## Cylinder gas temperature during constant-rate discharge with wall heating

A rigid cylinder of volume $V$ supplies NF₃ gas to a bank of remote plasma sources at constant mass flow $w>0$. The gas mass is $m=m_0-wt$, and $s=m/m_0$ is the fraction remaining. The aim is the gas temperature $T(s)$, with $T(1)=T_0$.

The model rests on these premises:

- The gas is ideal, with constant specific heats $c_v$ and $c_p=\gamma c_v$ per unit mass. Its specific gas constant is $r=c_p-c_v=(\gamma-1)c_v$, with $\gamma>1$.
- Temperature and pressure are uniform in the cylinder, and gas leaves at the cylinder temperature. Kinetic and potential energy are left out.
- The wall stays at temperature $T_w$ and delivers heat at the rate $H(T_w-T)$, with constant conductance $H\ge 0$.

The specific internal energy is written $u=c_vT$. An added constant $u_0$ would contribute $-wu_0$ to both sides of the energy balance and cancel. The dimensionless wall conductance is $h=H/(wc_v)$.

### A wrong attempt

**The following derivation is wrong, and so is its result.**

The gas in the cylinder holds the energy $mc_vT$. Each unit of mass that leaves takes $c_vT$ with it, and the wall adds heat:

$$\frac{d(mc_vT)}{dt}=-wc_vT+H(T_w-T).\qquad\text{(A, wrong)}$$

Since $dm/dt=-w$, the left side equals $mc_v\,dT/dt-wc_vT$. The outflow terms cancel, leaving

$$mc_v\frac{dT}{dt}=H(T_w-T).$$

With $ds/dt=-w/m_0$ this becomes $s\,dT/ds=h(T-T_w)$, whose solution is

$$T=T_w+(T_0-T_w)\,s^{h}.\qquad\text{(B, wrong)}$$

### The symptom

Insulate the cylinder by setting $h=0$. Result (B) then gives $T=T_0$ throughout the discharge.

Now follow the gas that is still inside when the fraction $s$ remains. At the start it filled the volume $sV$; at the end it fills $V$. It has expanded against the gas that left, and it received no heat. With specific volume $v=V/m$, the first law for this gas reads

$$c_v\,dT=-p\,dv=-rT\,\frac{dv}{v}.$$

Since $v$ grows by the factor $1/s$, integration gives

$$T=T_0\,s^{\gamma-1}.$$

This is below $T_0$ for every $0<s<1$. Result (B) therefore lets the gas do work without heat input and without loss of internal energy, which contradicts the first law.

### The faulty line

The error is in (A). Gas crossing the outlet carries its internal energy $c_vT$, and the gas behind it also does flow work $pv=rT$ per unit mass to push it out. The energy leaving per unit mass is the enthalpy

$$c_vT+rT=c_pT=\gamma c_vT.$$

### The mended derivation

The energy balance is

$$\frac{d(mc_vT)}{dt}=-w\gamma c_vT+H(T_w-T).$$

Expanding the left side as before gives

$$mc_v\frac{dT}{dt}=-(\gamma-1)wc_vT+H(T_w-T).$$

Here $m\,dT/dt=-ws\,dT/ds$. Division by $-wc_v$ yields

$$s\frac{dT}{ds}=(\gamma-1+h)T-hT_w=(\gamma-1+h)(T-T_\infty),$$

with

$$T_\infty=\frac{hT_w}{h+\gamma-1}.$$

Separating variables and using $T(1)=T_0$ gives

$$\boxed{T=T_\infty+(T_0-T_\infty)\,s^{\,\gamma-1+h}}$$

For $h=0$, $T_\infty=0$ and the result becomes $T_0s^{\gamma-1}$, in agreement with the expansion argument.

### The size of the error

Take a cylinder of volume 0.05 m³, filled to an absolute pressure of 1 MPa. Gas and wall both start at 295 K, and the sources together draw 2.5 g/s. The molecular mass is 71.0 amu. The model uses an assumed $\gamma$ of 1.2 and an assumed $H$ of 3 W/K.

Then $c_v=r/(\gamma-1)$ is 586 J/(kg K), and $h$ is 2.05. The initial mass $m_0=p_0V/(rT_0)$ is 1.45 kg. The fraction remaining falls to 0.2 after 463 s.

Because $T_0=T_w$, the wrong result (B) predicts a constant temperature. Its error is

$$T_{\text{wrong}}-T=\frac{(\gamma-1)T_w}{h+\gamma-1}\left(1-s^{\,\gamma-1+h}\right).$$

| Quantity at the end of the draw | Value |
|---|---|
| Wrong temperature | 295.0 K |
| Correct temperature | 269.5 K |
| Error, wrong minus correct | 25.5 K |

The omitted flow work has the power $wrT$, which is 86.4 W at the start of the draw.

The gas temperature $T$ is plotted against the fraction remaining $s$, so the discharge runs from right to left, with $T_0=T_w=$ 295 K, $w=$ 2.5 g/s and $\gamma=$ 1.2 held fixed. The wrong result (B) stays at the starting temperature with or without wall heating. The correct temperature levels off below it for $H=$ 3 W/K, and keeps falling in the insulated cylinder, $H=0$.

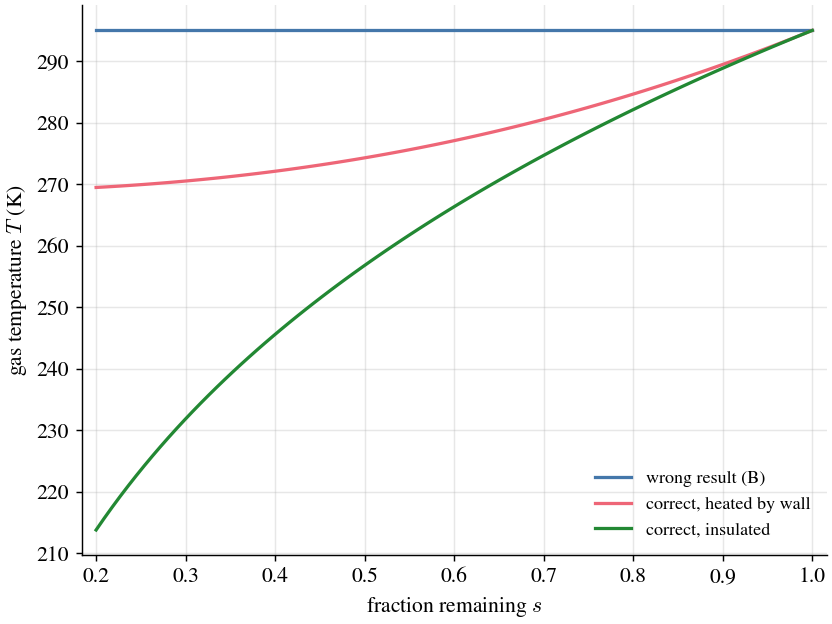

The error carries over to a gas inventory calculated from pressure. The true mass is $m=pV/(rT)$, whereas inserting the wrong temperature gives $mT/T_{\text{wrong}}$. At the end of this draw the calculated inventory is too low by 8.7 % of the gas actually remaining.